\section*{Premises and the reject ratio}

I take an LSI logic lot with yield $Y$, the fraction of chips that carry no fault. A faulty chip carries $1+J$ faults, where $J$ is Poisson distributed with mean $m=n_0-1$. Thus $n_0\ge 1$ is the mean number of faults per faulty chip, and the mean over all chips is $(1-Y)n_0$. The test detects each fault with probability $T$, the coverage, independently of the other faults. One detected fault rejects the chip, and every good chip passes. I keep $0<Y<1$ and $0\le T\le 1$.

A faulty chip escapes if all its faults are missed. Averaging over $J$ gives the escape probability
\begin{equation}
g=\sum_{j=0}^{\infty}(1-T)^{j+1}\frac{m^{j}e^{-m}}{j!}
=(1-T)\,e^{-m}e^{m(1-T)}=(1-T)\,e^{-mT}.
\end{equation}
Out of all chips tested, a fraction $Y$ is good and shipped, and a fraction $E=(1-Y)g$ is faulty and shipped. The reject ratio, defined as the faulty fraction of shipped chips, is therefore
\begin{equation}
r=\frac{E}{Y+E}=\frac{(1-Y)(1-T)e^{-(n_0-1)T}}{Y+(1-Y)(1-T)e^{-(n_0-1)T}} .
\end{equation}

\section*{Dimensional analysis and a collapse}

The size of the lot multiplies both shipped populations and cancels from $r$. What remains is a function of three pure numbers, $Y$, $T$ and $n_0$, so dimensional analysis alone removes none of them. I first ask whether $T$ and $n_0$ could enter through the product $n_0T$, the mean number of detected faults on a faulty chip. They cannot: $n_0=1$, $T=1$ gives $g=0$, while $n_0=2$, $T=1/2$ gives $g=\tfrac12 e^{-1/2}$, and both have $n_0T=1$.

The reduction comes from the odds of a shipped chip being faulty. With
\begin{equation}
\rho=\frac{r}{1-r},\qquad q=\frac{1-Y}{Y},
\end{equation}
I have $\rho=E/Y=qg$. Yield and test now sit in separate factors. I introduce the uncovered fraction $u=1-T$ and the scaled variable $s=mu$. Since $e^{-mT}=e^{-m}e^{s}$, for $m>0$
\begin{equation}
z\equiv\frac{m e^{m}}{q}\,\rho = s\,e^{s}.
\end{equation}
All three parameters collapse onto one curve $z(s)$. For $s\ge 0$ this curve rises monotonically, so the principal branch $W$ of the Lambert function inverts it:
\begin{equation}
T=1-\frac{W(z)}{m},\qquad 0<r\le 1-Y .
\end{equation}
The upper bound on $r$ is its value at $T=0$. For $m=0$ the inversion is $T=1-\rho/q$.

The variable $s$ has a direct meaning. Given that a chip has escaped, the weight of $J=j$ is proportional to $(mu)^j/j!$, so $J$ is then Poisson with mean $s$. An escape carries $1+s$ faults on average. The same number is the logarithmic slope of the odds,
\begin{equation}
\frac{\partial\ln\rho}{\partial\ln u}=1+s .
\end{equation}

\section*{Small and large coverage}

For $T\to0$ I write $\ell=\ln\rho$, with $\ell'=-m-1/(1-T)$ and $\ell''=-1/(1-T)^2$, primes denoting derivatives in $T$. From $r=\rho/(1+\rho)$,
\begin{equation}
r'=r(1-r)\ell',\qquad r''=r(1-r)\left[(1-2r)\ell'^2+\ell''\right].
\end{equation}
At $T=0$ these contain $r=1-Y$, $\ell'=-n_0$ and $\ell''=-1$, so
\begin{equation}
r=(1-Y)\left\{1-Yn_0T-\frac{Y}{2}\left[(1-2Y)n_0^2+1\right]T^2+O(T^3)\right\}.
\end{equation}
The initial slope carries a factor $Y$: at low yield the reject ratio starts on a plateau. For $Y\le 1/2$ the linear and quadratic terms are equal at
\begin{equation}
T_{\mathrm p}=\frac{2n_0}{(1-2Y)n_0^2+1}.
\end{equation}

For $T\to1$ I expand in $u$. The odds are $\rho=a\,u\,e^{mu}$ with $a=qe^{-m}$, and $r=\rho-\rho^2+O(\rho^3)$, hence
\begin{equation}
r=a u+a(m-a)u^2+O(u^3).
\end{equation}
Two effects compete in the correction. Extra faults contribute $+m$, and the growth of the shipped population by the escapes contributes $-a$. They cancel when $a=m$, that is $me^m=q$, or
\begin{equation}
n_0=1+W(q).
\end{equation}
Above this $n_0$ the reject ratio leaves its linear law upward as $u$ grows; below it, downward.

\section*{Small and large yield}

At fixed $T<1$ the escape probability $g$ is positive, and $1-r=Y/[g+Y(1-g)]$. Expanding for $Y\to0$ gives
\begin{equation}
r=1-\frac{Y}{g}+\frac{(1-g)Y^2}{g^2}+O(Y^3).
\end{equation}
The natural scale of the yield is thus $g$, not unity. For $Y\to1$, with $x=1-Y$,
\begin{equation}
r=\frac{gx}{1-(1-g)x}=gx+g(1-g)x^2+O(x^3).
\end{equation}
I place the crossover where good and faulty chips are shipped in equal numbers, $\rho=1$. This gives
\begin{equation}
Y_{1/2}=\frac{g}{1+g}.
\end{equation}

\section*{Small and large fault multiplicity}

At $n_0=1$ each faulty chip has one fault and
\begin{equation}
r_1=\frac{(1-Y)(1-T)}{1-(1-Y)T}.
\end{equation}
Because $\partial\ln\rho/\partial m=-T$, the leading correction for $m\to0$ is
\begin{equation}
r=r_1-r_1(1-r_1)\,mT+O(m^2).
\end{equation}
For $m\to\infty$ at fixed $0<T<1$ the odds vanish exponentially, and
\begin{equation}
r=q(1-T)e^{-mT}-q^2(1-T)^2e^{-2mT}+O(e^{-3mT}).
\end{equation}
If $q(1-T)>1$, the crossover $\rho=1$ between these regimes lies at
\begin{equation}
n_{1/2}=1+\frac{\ln[q(1-T)]}{T}.
\end{equation}

I also need the coverage for a fixed target when $n_0$ is large. With $\Lambda=\ln(q/\rho)\ge0$, the condition is
\begin{equation}
\Lambda=mT-\ln(1-T)=n_0T+\tfrac12T^2+O(T^3).
\end{equation}
Solving iteratively at fixed $\Lambda$,
\begin{equation}
T=\frac{\Lambda}{n_0}-\frac{\Lambda^2}{2n_0^3}+O(n_0^{-4}).
\end{equation}
The leading term is the coverage at which a faulty chip has $\Lambda$ detected faults on average.

\section*{Where the coverage crossovers lie}

The first crossover ends the plateau. For $Y<1/2$ I set $\rho=1$ in the inversion:
\begin{equation}
T_{1/2}=1-\frac{1}{m}W\!\left(\frac{me^m}{q}\right).
\end{equation}
The second separates exponential from linear decrease of the odds. In $\partial\ln\rho/\partial u=1/u+m$ the two terms are equal at $s=1$, so for $m\ge1$
\begin{equation}
T_{\mathrm c}=1-\frac1m,\qquad \rho_{\mathrm c}=\frac{q\,e^{1-m}}{m}.
\end{equation}
At this point an escape carries two faults on average.

The two sides of $s=1$ have their own inversions. For $z\to0$, $s=ze^{-s}$ gives $s=z-z^2+O(z^3)$, hence
\begin{equation}
1-T=\frac{z}{m}(1-z)+O(z^3).
\end{equation}
For $z\to\infty$, $s=\ln z-\ln s$ gives $s=\ln z-\ln\ln z+o(1)$. The required coverage then depends on the target through its logarithm.

\section*{Numbers for the LSI chip}

I set $Y=0.07$ and $n_0=8$, so $q=13.3$. The table lists faulty chips per thousand shipped, from the full expression for $r$. The columns for $n_0=7$ and $n_0=9$ show the effect of one fault more or less in the mean.

\begin{center}
\begin{tabular}{ccccc}
$T$ & $n_0=1$ & $n_0=7$ & $n_0=8$ & $n_0=9$\\
\hline
0.2 & 914 & 762 & 724 & 682\\
0.5 & 869 & 249 & 167 & 108\\
0.8 & 727 & 21.4 & 9.73 & 4.40\\
0.95 & 399 & 2.22 & 0.859 & 0.332\\
0.99 & 117 & 0.350 & 0.130 & 0.0483
\end{tabular}
\end{center}

On the low-coverage side, the quadratic term catches up with the linear one at $T_{\mathrm p}=0.286$. Equal shipment of good and faulty chips follows at $T_{1/2}=0.315$. The large-$n_0$ expansion with $\Lambda=\ln q$ gives 0.323 from its first term and 0.317 from two terms, so the correction moves the estimate toward the full value.

The crossovers in the other parameters tell the same story. At $T=0.2$ I find $Y_{1/2}=0.165$ and $n_{1/2}=12.8$. The chip lies below both, and faulty chips are the majority of the shipment. At $T=0.5$ I find $Y_{1/2}=0.0149$ and $n_{1/2}=4.79$. The chip now lies above both, and good chips are the majority.

On the high-coverage side, the exponential regime gives way to the linear one at $T_{\mathrm c}=0.857$, where 4.68 chips per thousand shipped are faulty. The curvature at full coverage changes sign at $n_0=2.93$. The chip lies above this value, so its reject ratio first leaves the linear law upward as coverage is lost.

I now choose two targets, one on each side of $T_{\mathrm c}$. A reject ratio of 0.01 requires $T=0.798$, with $s=1.42$. A reject ratio of 0.001 requires $T=0.944$, with $s=0.391$. For the stricter target the small-$z$ inversion gives an uncovered fraction of 0.0826 from one term and 0.0348 from two. These bracket the full value 0.0559.

To compare with one fault per faulty chip, I use $u=(\rho/q)e^{mT}$. The permitted uncovered fraction exceeds its $n_0=1$ value by the factor $e^{mT}$, with $T$ the coverage required at the actual $n_0$. This factor is 266 for the looser target and 742 for the stricter one.

Either target permits a far larger uncovered fraction at $n_0=8$ than at $n_0=1$, as the plot of $r$ against $u$ at fixed $Y=0.07$ shows. On its logarithmic axis, the horizontal distance between these two curves along a target line is the factor $e^{mT}$. The curve for $n_0=8$ follows its linear law $au$ at small $u$ and rises above it as coverage is lost, until both full curves meet at $u=1$.

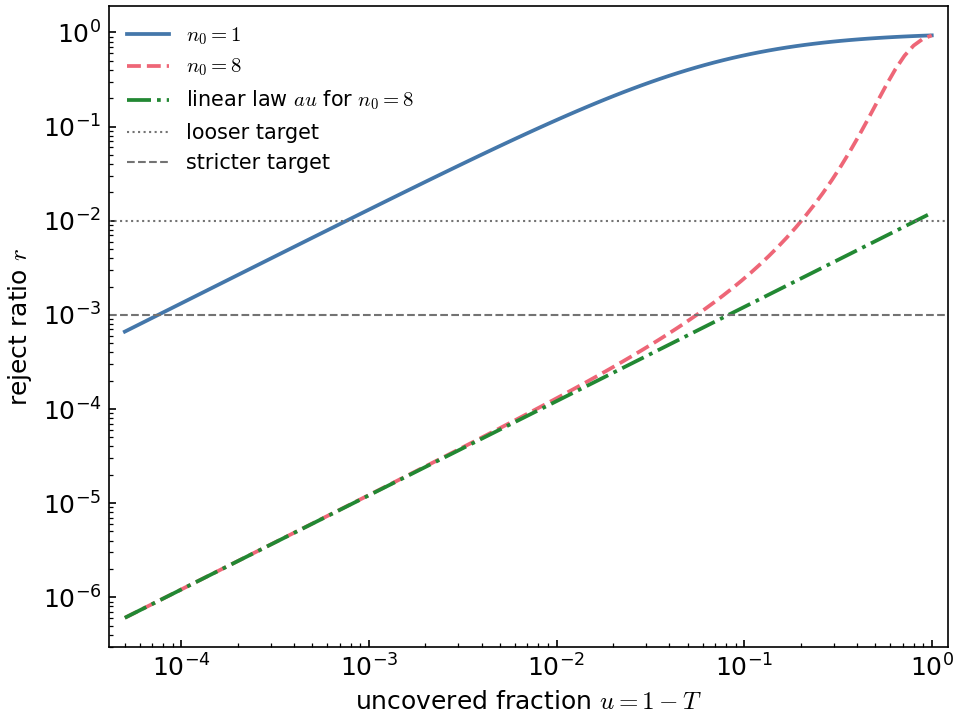

The remaining question is how an error in $n_0$ or $Y$ shifts the requirement. Differentiating $mT-\ln(1-T)=\ln q-\ln\rho$ at fixed $r$ gives
\begin{equation}
\frac{\partial T}{\partial n_0}=-\frac{Tu}{1+s},\qquad
\frac{\partial T}{\partial Y}=-\frac{u}{(1+s)\,Y(1-Y)} .
\end{equation}
At the stricter target these are −0.0379 per fault and −0.617 per unit of yield. At the looser target the first is −0.0668 per fault, larger in magnitude. Solving in full for the stricter target, I obtain $T=0.974$ at $n_0=7$ and $T=0.899$ at $n_0=9$. An overestimate of $n_0$ therefore sets the coverage requirement too low, and so does an overestimate of the yield.